# Residual thermal conductivity of a d-wave superconductor

## Model and result

Take a stack of identical superconducting planes, with $n$ planes in each repeat length $c$ and no coupling between them. The stack serves as a model of YBa$_2$Cu$_4$O$_8$. The $d$-wave gap and every material parameter below are assumed, so the numbers belong to the model.

In one plane the quasiparticles are described by the Nambu spinor $\Psi_{\mathbf k}=(c_{\mathbf k\uparrow},c^\dagger_{-\mathbf k\downarrow})^T$ and the matrix

$$H(\mathbf k)=\xi_{\mathbf k}\tau_3+\Delta_{\mathbf k}\tau_1,\qquad E_{\mathbf k}=\sqrt{\xi_{\mathbf k}^2+\Delta_{\mathbf k}^2}.$$

Here $\xi_{\mathbf k}$ is the band energy measured from the chemical potential, and $\Delta_{\mathbf k}$ is a real singlet gap with largest magnitude $\Delta_0$. Both are even in $\mathbf k$. The gap vanishes on the diagonals of the square zone, which cross the Fermi line at four nodes. Near a node, let $k_1$ run along the diagonal and $k_2$ at right angles to it, both measured from the node. Then

$$H=\hbar(v_F k_1\tau_3+v_2k_2\tau_1),\qquad E^2=\hbar^2(v_F^2k_1^2+v_2^2k_2^2).$$

The sign of $v_2$ may alternate between nodes; it drops out below, so $v_2$ denotes the magnitude.

The sum over $\mathbf k$ covers the whole zone, and $H$ has eigenvalues $\pm E$. The two signs account for both spin species, so no further spin factor appears.

Disorder gives the retarded self-energy $-i\gamma$ times the unit matrix at zero energy. The width $\gamma$ is an energy: amplitudes decay at the rate $\gamma/\hbar$ and probabilities at $2\gamma/\hbar$. For $k_BT\ll\gamma\ll\Delta_0$ the in-plane electronic heat conductivity obeys

$$\boxed{\frac{\kappa_0}{T}=\frac{k_B^2}{3\hbar}\,\frac{n}{c}\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right)}$$

The width $\gamma$ is absent. Two derivations follow, one in momentum space and one in real space. Both first give the sheet conductivity $\kappa_\square$ of one plane; then $\kappa=(n/c)\kappa_\square$.

## First derivation: the heat-current correlation function

**Starting formula.** Let $\hat H$ be the Nambu Hamiltonian of one plane of area $\mathcal A$, including the impurities. An impurity potential $V(\mathbf r)\tau_3$ commutes with position, so the velocity remains $v_x=\partial H/\partial(\hbar k_x)$. The uniform heat current is $\tfrac12(\hat Hv_x+v_x\hat H)$. Between two states of equal energy $\omega$ its matrix element is $\omega$ times that of $v_x$. The Kubo–Greenwood formula therefore reads

$$\frac{\kappa_\square}{T}=\frac{\pi\hbar}{T^2\mathcal A}\int_{-\infty}^{\infty}d\omega\,\omega^2\left(-\frac{\partial f}{\partial\omega}\right)\mathrm{Tr}\left[v_x\delta(\omega-\hat H)v_x\delta(\omega-\hat H)\right],$$

where $f=1/(e^{\omega/k_BT}+1)$.

**Impurity average.** Let the impurities scatter with an amplitude independent of momentum, and drop diagrams with crossed impurity lines. A ladder correction to the current vertex then contains $\sum_{\mathbf k}G(\mathbf k)v_x(\mathbf k)G(\mathbf k)$, with either Green function retarded or advanced. Since $H$ is even in $\mathbf k$, $G$ is even and $v_x$ is odd, so this sum vanishes. Each delta function is thus replaced by the averaged spectral matrix $A(\mathbf k,\omega)$.

**Spectral matrix at zero energy.** The thermal factor confines $\omega$ to a few $k_BT$. For $k_BT\ll\gamma$ the matrix $A$ may be taken at $\omega=0$. Because $H^2=E^2$,

$$G^R=(i\gamma-H)^{-1}=-\frac{i\gamma+H}{\gamma^2+E^2},\qquad A=\frac{G^A-G^R}{2\pi i}=\frac1\pi\,\frac{\gamma}{\gamma^2+E^2}.$$

The spectral matrix is a multiple of the unit matrix.

**Velocity trace.** If the $k_1$ axis of a node makes the angle $\varphi$ with $x$, then

$$v_x=v_F\cos\varphi\,\tau_3-v_2\sin\varphi\,\tau_1,\qquad v_x^2=v_F^2\cos^2\varphi+v_2^2\sin^2\varphi,$$

because $\tau_1$ and $\tau_3$ anticommute. The four angles differ by successive right angles, so $\sum\cos^2\varphi=\sum\sin^2\varphi=2$. The trace gives another factor 2, hence

$$\sum_{\rm nodes}\mathrm{Tr}\,v_x^2=4(v_F^2+v_2^2).$$

**Momentum integral.** With $\hbar v_Fk_1=E\cos\theta$ and $\hbar v_2k_2=E\sin\theta$, the area element is $d^2k=E\,dE\,d\theta/(\hbar^2v_Fv_2)$. Let the cone be linear up to an energy $E_c$, a fixed fraction of $\Delta_0$. Then

$$\int\frac{d^2k}{(2\pi)^2}\frac{1}{\pi^2}\frac{\gamma^2}{(\gamma^2+E^2)^2}
=\frac{1}{2\pi^3\hbar^2v_Fv_2}\int_0^{E_c}\frac{\gamma^2E\,dE}{(\gamma^2+E^2)^2}
=\frac{1}{4\pi^3\hbar^2v_Fv_2}\,\frac{E_c^2}{E_c^2+\gamma^2}.$$

The last factor tends to 1 for $\gamma\ll E_c$. Outside the cones $E\ge E_c$, so the integrand there is at most $\gamma^2/(\pi^2E_c^4)$. At fixed $\Delta_0$ this part vanishes as $\gamma^2$.

**Assembly.** The energy integral is

$$\int_{-\infty}^{\infty}d\omega\,\omega^2\left(-\frac{\partial f}{\partial\omega}\right)=\frac{\pi^2}{3}k_B^2T^2.$$

Hence

$$\frac{\kappa_\square}{T}=\frac{\pi^2k_B^2}{3}\,\pi\hbar\,\frac{4(v_F^2+v_2^2)}{4\pi^3\hbar^2v_Fv_2}
=\frac{k_B^2}{3\hbar}\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right).$$

Multiplication by $n/c$ gives the boxed result.

**First thermal correction.** Keep the self-energy at $-i\gamma$ for nonzero $\omega$ and set $s=\omega/\gamma$. The spectral matrix becomes $A=a_0+a_1H$ with

$$a_0=\frac{1}{2\pi}\left[\frac{\gamma}{(\omega-E)^2+\gamma^2}+\frac{\gamma}{(\omega+E)^2+\gamma^2}\right].$$

The term in $a_0a_1$ has zero trace. The term in $a_1^2$ varies as $\cos2\theta$ and $\sin2\theta$ and vanishes on integration over $\theta$. The integral of $a_0^2$ over the cone, extended to infinite energy, multiplies the zero-energy value by

$$C(s)=\frac12\left[1+\left(s+\frac1s\right)\arctan s\right]=1+\frac{s^2}{3}+\dots$$

With $\int d\omega\,\omega^4(-\partial f/\partial\omega)=7\pi^4(k_BT)^4/15$, the conductivity to second order in $k_BT/\gamma$ is

$$\frac{\kappa}{T}=\frac{\kappa_0}{T}\left[1+\frac{7\pi^2}{15}\left(\frac{k_BT}{\gamma}\right)^2\right].$$

## Second derivation: heat exchange between points of the plane

**Replacing impurities by probes.** Now remove the impurities and attach to every area element a small reservoir that absorbs and re-emits $\Psi$ quasiparticles. The reservoirs couple equally to both Nambu components and produce the self-energy $-i\gamma$. Re-emission keeps no memory of the momentum before absorption. Each reservoir has a local temperature, to be fixed by the condition that it gains no heat.

The Caroli formula gives the transmission between two elements separated by $\mathbf r$, per unit area of each:

$$\mathcal T(\mathbf r)=(2\gamma)^2\,\mathrm{Tr}\left[G(\mathbf r)G^\dagger(\mathbf r)\right].$$

Here $G(\mathbf r)$ is the retarded function at $\omega=0$, which suffices for $k_BT\ll\gamma$.

**From transmission to conductivity.** Two reservoirs joined by a transmission $\mathcal T$ exchange the heat current $h^{-1}\int d\omega\,\omega\mathcal T(f-f')$, where $f$ and $f'$ are their Fermi functions. For a small temperature difference $\delta T$ this equals $(\pi^2k_B^2T/3h)\,\mathcal T\,\delta T$.

Let the temperature vary linearly along $x$. Since $\mathcal T(\mathbf r)=\mathcal T(-\mathbf r)$, each reservoir gains on one side what it loses on the other. The linear profile therefore satisfies the condition of zero heat gain. This balance holds at each energy, so there is no net exchange between different energies.

Consider the heat crossing the line $x=0$. Pairs with separation $x>0$ along the gradient straddle the line for a range $x$ of starting positions, and their temperature difference is proportional to $x$. Their contribution thus carries the weight $x^2$. Integration over $x>0$ is half the integral over the plane:

$$\frac{\kappa_\square}{T}=\frac{\pi^2k_B^2}{3h}\,\frac12\int d^2r\,x^2\,\mathcal T(\mathbf r).$$

**Adding the nodes.** By Parseval's theorem the second moment of $\mathrm{Tr}\,GG^\dagger$ is a zone integral of $\mathrm{Tr}[(\partial_{k_x}G)(\partial_{k_x}G)^\dagger]$. Regions around different nodes add without cross terms. Away from the nodes this integrand stays finite as $\gamma\to0$, and the prefactor $4\gamma^2$ removes its contribution. Each node may therefore be treated as a separate, unbounded cone.

**Green function of one cone.** Write $G=-(i\gamma+H)g$. The equation $(i\gamma-H)G=\delta(\mathbf r)$ becomes

$$\left[\gamma^2-\hbar^2(v_F^2\partial_1^2+v_2^2\partial_2^2)\right]g=\delta(\mathbf r).$$

Use the scaled coordinates $x_1=(\hbar v_F/\gamma)\rho\cos\theta$ and $x_2=(\hbar v_2/\gamma)\rho\sin\theta$. The equation turns into $(1-\nabla^2)g=\delta/(\hbar^2v_Fv_2)$, whose decaying solution is

$$g=\frac{K_0(\rho)}{2\pi\hbar^2v_Fv_2}.$$

Since $K_0'=-K_1$, applying $H=-i\hbar(v_F\partial_1\tau_3+v_2\partial_2\tau_1)$ yields

$$G=-\frac{i\gamma}{2\pi\hbar^2v_Fv_2}\left[K_0(\rho)+K_1(\rho)(\cos\theta\,\tau_3+\sin\theta\,\tau_1)\right].$$

The cross term in $GG^\dagger$ is traceless, so

$$\mathcal T=\frac{2\gamma^4}{\pi^2\hbar^4v_F^2v_2^2}\left[K_0^2(\rho)+K_1^2(\rho)\right].$$

**Second moments.** The area element is $(\hbar^2v_Fv_2/\gamma^2)\rho\,d\rho\,d\theta$. Therefore

$$M_1=\int d^2r\,x_1^2\,\mathcal T=\frac{2v_F}{\pi v_2}\int_0^\infty d\rho\,\rho^3\left[K_0^2(\rho)+K_1^2(\rho)\right].$$

The two Bessel integrals are $1/3$ and $2/3$, which add to 1. Interchanging the axes gives the other moment:

$$M_1=\frac{2}{\pi}\frac{v_F}{v_2},\qquad M_2=\frac{2}{\pi}\frac{v_2}{v_F}.$$

The width has cancelled: $\mathcal T$ supplies $\gamma^4$, while the area and the squared distance each supply $\gamma^{-2}$.

**Assembly.** The mixed moment of $x_1x_2$ vanishes on integration over $\theta$. One node contributes $M_1\cos^2\varphi+M_2\sin^2\varphi$, and the four nodes give $2(M_1+M_2)$. With $h=2\pi\hbar$,

$$\frac{\kappa_\square}{T}=\frac{\pi^2k_B^2}{6(2\pi\hbar)}\,\frac4\pi\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right)
=\frac{k_B^2}{3\hbar}\left(\frac{v_F}{v_2}+\frac{v_2}{v_F}\right).$$

The factor $n/c$ again completes the result.

## A numerical model

Assume $v_F=$ 2 × 10⁵ m/s, $v_2=$ 2 × 10⁴ m/s, $n=$ 2 and $c=$ 1.4 nm. The result is $\kappa_0/T=$ 8.69 mW/(m K²).

Assume further a cone limit $E_c=$ 10 meV and two widths $\gamma$. At 0.1 K the formulas of the first derivation give these relative changes:

| $\gamma$ (meV) | $\hbar v_F/\gamma$ (nm) | increase from temperature (%) | loss from ending the cone at $E_c$ (%) |
|---|---|---|---|
| 0.5 | 263 | 0.137 | 0.249 |
| 1 | 132 | 0.0342 | 0.990 |

The length in the second column halves when $\gamma$ doubles, while $\kappa_0/T$ keeps its value.

At which width does the loss from ending the cone overtake the increase from temperature? The figure shows the sizes of both changes against $\gamma$, with the temperature held at 0.1 K and the cone limit at $E_c=$ 10 meV. The increase falls and the loss grows as $\gamma$ rises, and the two are equal in size at $\gamma=$ 0.43 meV.

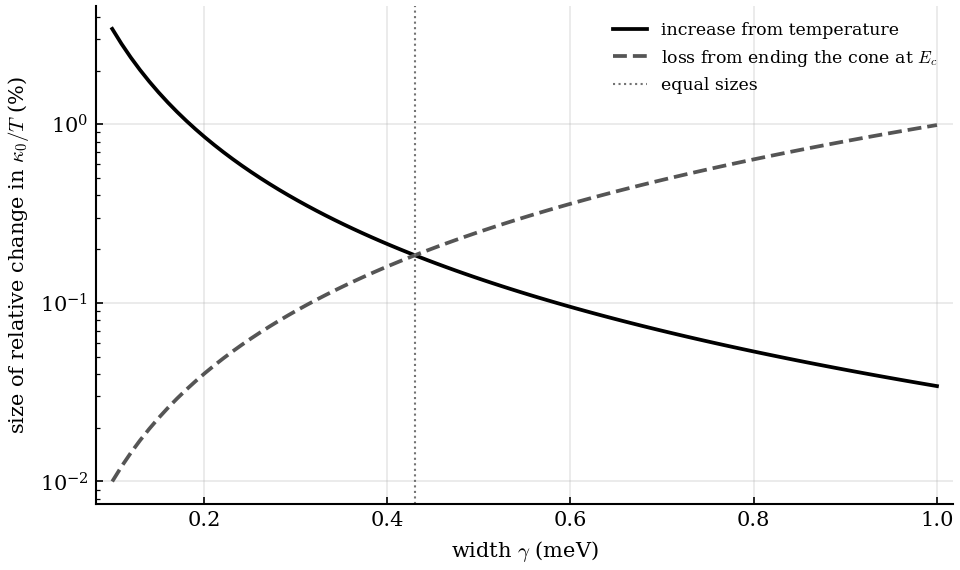

The result can also be inverted. Put $q=3\hbar c\,\kappa_0/(nk_B^2T)$, so that $q=v_F/v_2+v_2/v_F$. For $v_F>v_2$,

$$\frac{v_F}{v_2}=\frac{q+\sqrt{q^2-4}}{2}.$$

In the model $q=$ 10.1, which returns the velocity ratio 10.0.

## What each route assumes

**Common premises.** Both routes use uncoupled planes, four linear nodes related by fourfold symmetry, and a self-energy $-i\gamma$ proportional to the unit matrix. Both take $k_BT\ll\gamma\ll\Delta_0$. The velocities $v_F$ and $v_2$ are those of the superconductor with its disorder present; independence of $\gamma$ means independence at fixed $v_F$ and $v_2$. Heat carried by phonons is not included in $\kappa_0$.

**The correlation-function route.** This route assumes linear response and static impurities whose potential does not modulate the gap in space. It averages over their positions without crossed diagrams. The scattering amplitude is independent of momentum, and together with the even symmetry of $H$ this removes the ladder corrections.

**The real-space route.** This route assumes that local reservoirs represent the disorder. Their coupling is uniform and equal for both Nambu components, and re-emission has no memory of momentum. It needs no impurity average and no current operator. It does need a temperature profile that is linear over the range of $\mathcal T(\mathbf r)$, which is set by $\hbar v_F/\gamma$ and $\hbar v_2/\gamma$.